# Two links across an oxide holding a fixed fluorine dose

**Student:** HF cleaning leaves some fluorine on the wafer, and then we oxidise in dry oxygen at 1000 °C. Suppose the fluorine speeds up the oxidant. Why should a few sites be enough to get the growth law?

**Lecturer:** Let's build the model and test that. Let $x$ be the oxide thickness and $Q$ the fluorine dose per area. The premises are:

- The whole dose stays in the oxide.
- The local diffusivity is $D_0(1+g\,n)$, where $n$ is the local fluorine concentration and $g$ is a constant volume.
- The oxidant concentration is $C^*$ just inside the outer surface and zero at the silicon, where the reaction is fast.
- The oxidant profile is steady at each thickness.
- Growth starts from $x=0$.

Cut the oxide into two halves, with one interior site of concentration $c_1$ between them. Each half is a link of length $x/2$.

**Student:** Why two links and not one?

**Lecturer:** With two, the word "uniform" has content. Put a fraction $(1+a)/2$ of the dose in the outer half and $(1-a)/2$ in the inner half, with $0\le a\le 1$. The concentrations are $(1\pm a)Q/x$. With $q=gQ$, which is a length, the link conductances are

$$k_\pm=\frac{2D_0}{x}\left[1+(1\pm a)\frac{q}{x}\right].$$

The steady site passes on what it receives, so $J=k_+(C^*-c_1)=k_-c_1$. Eliminating $c_1$ gives

$$J=\frac{k_+k_-}{k_++k_-}\,C^*=\frac{D_0C^*}{x}\,\frac{(1+q/x)^2-a^2q^2/x^2}{1+q/x}.$$

For a uniform dose, $a=0$, this becomes $J=(D_0C^*/x)(1+q/x)$ and $c_1=C^*/2$.

**Student:** But that's one interior site. Wouldn't a finer chain change the flux?

**Lecturer:** Not for a uniform dose. Take $M$ links of length $x/M$, each with diffusivity $D=D_0(1+q/x)$. Each has resistance $x/(MD)$, and $M$ of them in series have resistance $x/D$. The number $M$ cancels, so the two-link flux is also the continuum flux.

## The growth law

**Student:** Then how do I get from flux to thickness?

**Lecturer:** Let $N_1$ be the number of oxidant molecules built into unit volume of oxide, and define $B=2D_0C^*/N_1$. Then

$$\frac{dx}{dt}=\frac{J}{N_1}=\frac{B}{2x}\left(1+\frac{q}{x}\right).$$

**Student:** That rate diverges as $1/x^2$ at the start. Doesn't that ruin the integration?

**Lecturer:** Integrate the time per thickness instead. It vanishes at $x=0$:

$$B\,\frac{dt}{dx}=\frac{2x^2}{x+q}=2x-2q+\frac{2q^2}{x+q}.$$

Integrating from zero thickness gives

$$\boxed{Bt=x^2-2qx+2q^2\ln\!\left(1+\frac{x}{q}\right)}$$

For $x\ll q$, expand the logarithm to third order. The linear and quadratic terms cancel, leaving $Bt\simeq 2x^3/(3q)$, or

$$x^3\simeq\tfrac32\,qBt.$$

**Student:** And late on? The enhancement $q/x$ dies away, so shouldn't the fluorinated oxide lose its lead over the clean one?

**Lecturer:** The clean oxide, with $q=0$, has thickness $\sqrt{Bt}$. Write the lead as a difference of squares divided by a sum:

$$x-\sqrt{Bt}=\frac{x^2-Bt}{x+\sqrt{Bt}}=\frac{2qx-2q^2\ln(1+x/q)}{x+\sqrt{Bt}}.$$

At large $x$ the numerator grows as $2qx$. The denominator grows as $2x$, because $\sqrt{Bt}/x\to1$. The lead therefore tends to $q$. Expanding the square root of the boxed law one order further gives

$$x-\sqrt{Bt}\simeq q-\frac{q^2}{x}\left[\ln\!\left(1+\frac{x}{q}\right)-\frac12\right].$$

The relative enhancement fades, but the lead it has built up remains.

## Numbers

**Student:** Show me both limits in numbers.

**Lecturer:** In units of $q$ the law has no free parameter. Let $x_c=(3qBt/2)^{1/3}$ be the early formula evaluated at the same time.

| $x/q$ | $Bt/q^2$ | $x_c/x$ | $(x-\sqrt{Bt})/q$ |
|---|---|---|---|
| 0.1 | 6.20 × 10⁻⁴ | 0.976 | 0.0751 |
| 1 | 0.386 | 0.834 | 0.378 |
| 10 | 84.8 | 0.503 | 0.792 |
| 100 | 9810 | 0.245 | 0.958 |

The third column approaches 1 towards the top, and the last column approaches 1 towards the bottom.

**Student:** And in nanometres?

**Lecturer:** For that we need model parameters. I assume $B=$ 3 nm²/s at the furnace temperature, a retained dose $Q=$ 10¹⁴ cm⁻² and $g=$ 5 nm³. Then $q=$ 5 nm. After 600 s the clean oxide is 42.4 nm thick. Solving the boxed law for $x$ gives 46.3 nm with fluorine, a lead of 3.91 nm. These thicknesses belong to the model with its assumed parameters.

## What uniformity contributes

**Student:** You kept $a$ in the flux and then set it to zero. What if all the fluorine sits in one half?

**Lecturer:** Set $a=1$, and let the dose keep filling the outer half as the oxide grows. The flux formula gives

$$\frac{dx}{dt}=\frac{B}{2x}\,\frac{x+2q}{x+q},$$

and integration from $x=0$ gives

$$Bt=x^2-2qx+4q^2\ln\!\left(1+\frac{x}{2q}\right).$$

**Student:** The first two terms are the same. Does the early cubic law survive as well?

**Lecturer:** No. For $x\ll q$ the expansion now leaves $Bt\simeq x^2/2$, so $x^2\simeq2Bt$. The fluorinated half has lost its resistance, but the bare half still has resistance $x/(2D_0)$, half that of a clean oxide. The growth stays parabolic with a doubled constant.

**Student:** So the late lead must change too?

**Lecturer:** Its limit does not. The term $-2qx$ is unchanged and the logarithm is again small compared with $x$, so the same difference of squares gives a lead tending to $q$. At finite time the lead is smaller, because the term $-a^2q^2/x^2$ lowers the flux at every thickness. With the parameters above, the split oxide leads by 3.23 nm after 600 s, against 3.91 nm for the uniform one.

The uniform dose leads the split one throughout the plotted times, yet both leads over the clean oxide climb towards the same limit $q$. The curves show these leads against oxidation time, with $B=$ 3 nm²/s and $q=$ 5 nm held fixed.

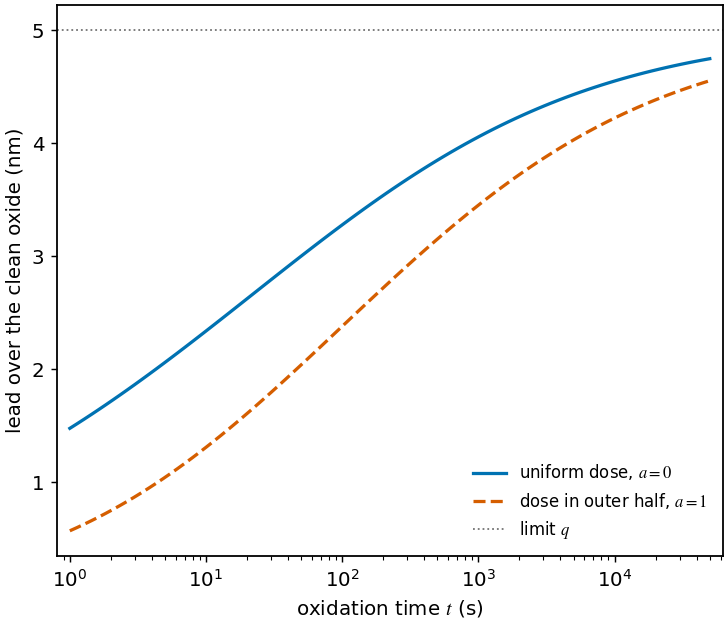

**Student:** Then how does the two-link model compare with the general statement?

**Lecturer:** For a uniform dose they coincide at every thickness, since the number of links cancels from the flux. Both give the boxed law, with $x^3\simeq3qBt/2$ early and a lead tending to $q$ late. The two-link model also separates the roles of the premises: moving the dose into one half removes the cubic start, while the limiting lead is still $q=gQ$.